## Appendix: One elliptical void in a confocal cell

**Premises.** Two metal lines apply a horizontal field $E$ along $x$ to a dielectric of relative permittivity $k>1$. The voids are long and parallel to the lines, have permittivity 1, and cover an area fraction $f$ of the cross-section. Each is an ellipse with semi-axis $a$ along the field and $b$ across it. The general statement for dilute voids is

$$k_{\rm eff}=k-\frac{f\,k(k-1)}{\Delta},\qquad \Delta=k-N(k-1),\qquad N=\frac{b}{a+b}.$$

**Model.** The cell is one void surrounded by dielectric out to a confocal ellipse with semi-axes $A,B$, so that $f=ab/(AB)$. The map $x+iy=w+m/w$, with $w=\rho e^{i\theta}$ and $m=(a^2-b^2)/4$, turns the two ellipses into circles of radii $R=(a+b)/2$ and $S=(A+B)/2$. Three amplitudes suffice:

$$\phi_{\rm void}=-E_{\rm in}x,\qquad \phi_{\rm diel}=-\alpha x-\beta\,\frac{\cos\theta}{\rho}.$$

Since $x=(\rho+m/\rho)\cos\theta$, every boundary condition contains the single harmonic $\cos\theta$. Continuity of potential and normal displacement at the void gives

$$aE_{\rm in}=a\alpha+\frac{\beta}{R},\qquad bE_{\rm in}=k\left(b\alpha-\frac{\beta}{R}\right),$$

hence $E_{\rm in}=k\alpha/\Delta$. Outside the cell lies a uniform medium of permittivity $k_{\rm cell}$ with the undisturbed potential $-Ex$. Matching at the outer ellipse requires

$$E=\alpha+\frac{\beta}{SA},\qquad k_{\rm cell}E=k\left(\alpha-\frac{\beta}{SB}\right).$$

With $N'=B/(A+B)$, elimination of the amplitudes yields

$$E_{\rm in}=\frac{kE}{\Delta+fN'(k-1)},\qquad k_{\rm cell}=k-\frac{f\,k(k-1)}{\Delta+fN'(k-1)}.$$

The cell therefore leaves the field outside it unchanged. A film filled with similar, equally oriented cells of all sizes down to zero has permittivity $k_{\rm cell}$ along $x$.

**Comparison.** In the general statement each void responds as if alone, so $\alpha=E$ and $E_{\rm in}=kE/\Delta$. The mean displacement is $kE-f(k-1)E_{\rm in}$, which gives $k_{\rm eff}$. The model differs from it by

$$k_{\rm cell}-k_{\rm eff}=\frac{f^2N'k(k-1)^2}{\Delta\,[\Delta+fN'(k-1)]}.$$

This difference is of second order in $f$ at fixed void shape, so the two results have the same coefficient of $f$.

**Numbers.** The model dielectric has an assumed $k=$ 3.0, and the voids cover 5 percent of the cross-section. The outer ellipse follows from

$$S^2=\frac{p+\sqrt{p^2+4m^2}}{2},\qquad p=\frac{ab}{f},\qquad N'=\frac12\left(1-\frac{m}{S^2}\right).$$

| Void | $N$ | $k_{\rm cell}$ | $k_{\rm eff}$ |
|---|---|---|---|
| wide, $a/b=$ 4 | 0.200 | 2.887 | 2.885 |
| round, $a=b$ | 0.500 | 2.854 | 2.850 |
| tall, $b/a=$ 4 | 0.800 | 2.793 | 2.786 |

Round voids lower the permittivity of the model film by 4.88 percent. At the same area fraction, the tall voids lower it most among the three shapes.

The relative permittivity along $x$ is plotted against the area fraction $f$ for wide voids with $a/b=$ 4 and tall voids with $b/a=$ 4, at fixed $k=$ 3.0. For each shape $k_{\rm cell}$ and $k_{\rm eff}$ start out together at small $f$, and $k_{\rm eff}$ then falls increasingly below $k_{\rm cell}$. The gap is larger for the tall voids.

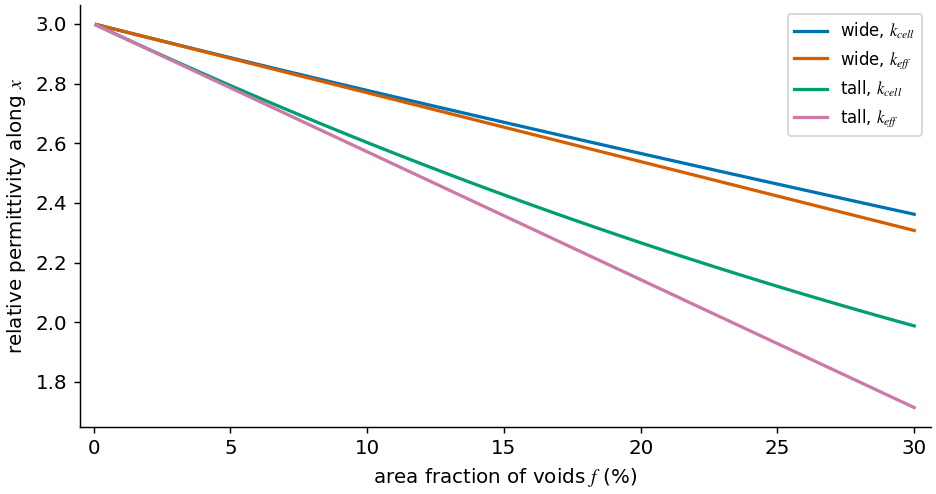

**Effect of shape.** The dilute reduction per unit area fraction, $k(k-1)/\Delta$, rises with $N$ because $\Delta$ falls. It runs from $k-1$ for $b/a\to0$ to $k(k-1)$ for $b/a\to\infty$, a ratio of $k$. Tall, narrow voids thus give the largest dilute reduction, since the field inside them approaches $kE$, whereas in wide, flat voids it approaches $E$.